\section*{Does heating destroy the layering at a liquid-metal surface?}

\textbf{Question.} I model a liquid-metal surface as Gaussian atomic layers, $n=0,1,2,\dots$, with spacing $d=$ 0.25\,nm and variances $\sigma_n^2=\sigma_0^2+n\bar\sigma^2$. At 300\,K I assume $\sigma_0=$ 0.04\,nm and $\bar\sigma=$ 0.04\,nm. My made-up test data are values of $R/R_F$, the reflectivity divided by that of a sharp step with the same bulk density, taken at normal momentum transfer $q_0=2\pi/d$:
\begin{itemize}
\item Heating from 300\,K to 350\,K multiplies $R/R_F$ by $r=$ 0.5.
\item Staying at 300\,K but narrowing the detector window from lateral radius $k_r=$ 0.01\,nm$^{-1}$ to 0.005\,nm$^{-1}$ multiplies it by 0.66.
\end{itemize}
The heating data use the wider window. If $d$ and $\sigma_0$ stay fixed, how far does the layering reach into the liquid at 350\,K?

\bigskip
\textbf{Answer.} The layering reaches almost as far as before: its decay length is 0.492 nm, against 0.495 nm at 300\,K. Capillary waves account for the loss of signal. First, the model's intrinsic part.

\subsection*{What the layers contribute}

Let the metal fill $z>0$, with layer $n$ centred at $nd$ and carrying areal density $\rho_\infty d$. In the Born approximation a flat surface has $R/R_F=|\Phi|^2$, where $\Phi=\rho_\infty^{-1}\int\rho'(z)e^{iqz}\,dz$. Integrating by parts, with a vanishing convergence factor deep in the liquid, and summing the geometric series gives
\begin{equation}
|\Phi(q)|=qd\left|\sum_{n=0}^{\infty}e^{iqnd-q^2\sigma_n^2/2}\right|
=\frac{qd\,e^{-q^2\sigma_0^2/2}}{\left|1-e^{iqd-q^2\bar\sigma^2/2}\right|}.
\end{equation}
For the assumed widths, $|\Phi|^2$ has its quasi-Bragg peak at 0.990 times $2\pi/d$. At $q_0$ itself,
\begin{equation}
|\Phi(q_0)|^2=\frac{4\pi^2e^{-q_0^2\sigma_0^2}}{(1-e^{-a})^2},\qquad a=\frac{2\pi^2\bar\sigma^2}{d^2}.
\end{equation}
The decay of the density oscillation follows from the pole of $\Phi$ near $q_0$, where $iqd-q^2\bar\sigma^2/2=2\pi i$. To lowest order in $\bar\sigma^2/d^2$ it lies at $q=q_0-i/\ell$, with
\begin{equation}
\ell=\frac{d^3}{2\pi^2\bar\sigma^2}=\frac{d}{a}.
\end{equation}
All decay lengths below use this lowest-order formula.

\subsection*{Wrong attempt: do not use}

Take $R/R_F=|\Phi|^2$ at both temperatures. Since $\sigma_0$ and $d$ are fixed, the lost signal must come from $\bar\sigma$:
\begin{equation}
r=\left(\frac{1-e^{-a_1}}{1-e^{-a_2}}\right)^2
\quad\Longrightarrow\quad
1-e^{-a_2}=\frac{1-e^{-a_1}}{\sqrt r}.
\end{equation}
This gives $a_2=$ 0.823 and $\ell=$ 0.304 nm. The attempt concludes that heating has destroyed much of the intrinsic layering. \textbf{This conclusion is wrong.}

\subsection*{The symptom}

Apply the same reasoning to the second reading. Narrowing the window would then change $\ell$ from 0.495 nm to 0.373 nm, at one temperature and for one liquid. A detector setting cannot change the liquid's density profile.

\subsection*{The faulty line}

The fault is ``take $R/R_F=|\Phi|^2$''. That holds for a flat surface, while thermal waves also scatter radiation out of the detector window.

\subsection*{The mended derivation}

Let all layers follow the surface height $u$ rigidly, and leave out gravity. Equipartition gives a wave of lateral wavenumber $k$ the height spectrum $k_BT/(\gamma k^2)$, where $\gamma$ is the surface tension. Treat the window as collecting the scattering from waves with $k<k_r$ and rejecting that from shorter waves, up to a cutoff $k_m$. The rejected waves have height variance
\begin{equation}
\sigma_{cw}^2=\int_{k_r}^{k_m}\frac{2\pi k\,dk}{4\pi^2}\,\frac{k_BT}{\gamma k^2}
=\frac{k_BT}{2\pi\gamma}\ln\frac{k_m}{k_r}.
\end{equation}
For Gaussian heights $\langle e^{iqu}\rangle=e^{-q^2\sigma_{cw}^2/2}$. Squaring this amplitude factor gives
\begin{equation}
\frac{R}{R_F}=|\Phi|^2e^{-q^2\sigma_{cw}^2}
=|\Phi|^2\left(\frac{k_r}{k_m}\right)^{\eta},\qquad
\eta=\frac{k_BTq^2}{2\pi\gamma}.
\end{equation}

Assume $\gamma=$ 0.7\,N/m at both temperatures and $k_m=$ 10\,nm$^{-1}$. At $q_0$, $\eta_1=$ 0.595 at 300\,K and $\eta_2=$ 0.694 at 350\,K. Narrowing the window should multiply the signal by 0.662, which matches the reading of 0.66 without any change in $\bar\sigma$.

For the heating data, the corrected relation is
\begin{equation}
1-e^{-a_2}=\frac{1-e^{-a_1}}{\sqrt r}\left(\frac{k_r}{k_m}\right)^{(\eta_2-\eta_1)/2}.
\end{equation}
Hence $a_2=$ 0.508 and $\ell=$ 0.492 nm.

\subsection*{Size of the error}

The wrong attempt makes the decay length at 350\,K too short by 38.3\%. It reports a 38.6\% loss of layering range on heating, where the mended analysis finds 0.54\%. These figures belong to the model and its assumed parameters.

The mended analysis infers a longer decay length at 350 K than the wrong attempt from every signal ratio $r$ plotted, with the temperatures, $d$, $\gamma$, $k_m$ and the wider window held fixed. At the test reading $r=$ 0.5, the mended curve lies almost on the 300 K value of $\ell$, while the wrong attempt falls well below it. The wrong attempt would find unchanged layering only if heating left the signal unchanged, at $r=1$.

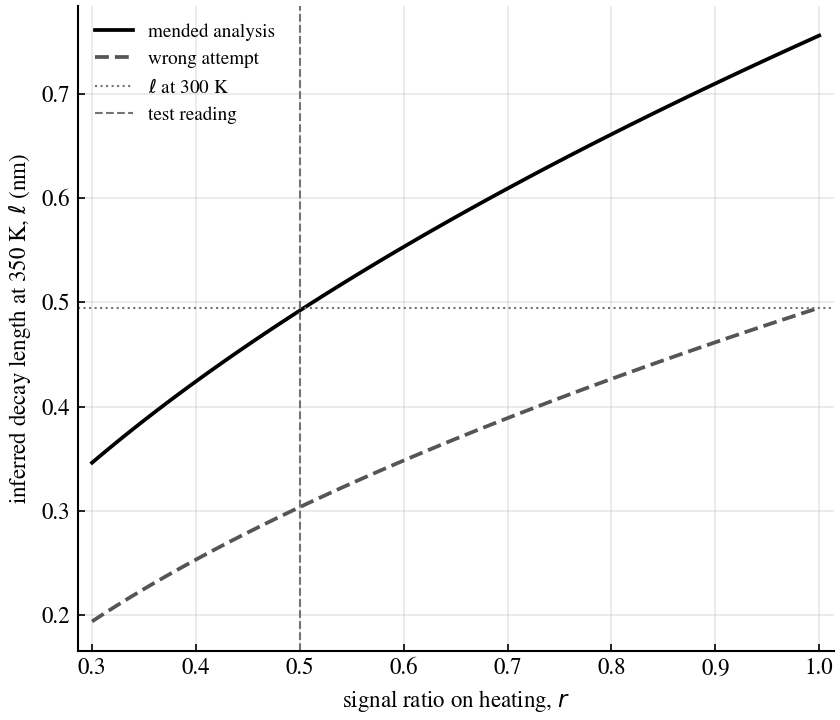

\subsection*{Where the correction stops working}

The capillary factor cannot be divided out at arbitrarily large $\eta$. Differentiating the collected signal with respect to the window area $\pi k_r^2$ gives the intensity per unit area at lateral wavevector $k$:
\begin{equation}
I(k)\propto\frac{\eta}{2\pi}\,\frac{k^{\eta-2}}{k_m^{\eta}}.
\end{equation}
For $\eta<2$ this rises towards the specular direction, $k=0$. At $\eta=2$ it is flat, so no specular peak remains to be separated from the diffuse scattering, even if the layers are intact. With $\gamma$ held at its assumed value, this happens at $q_0$ when $T=4\pi\gamma/(k_Bq_0^2)=$ 1010 K. Both temperatures in the question lie below that limit.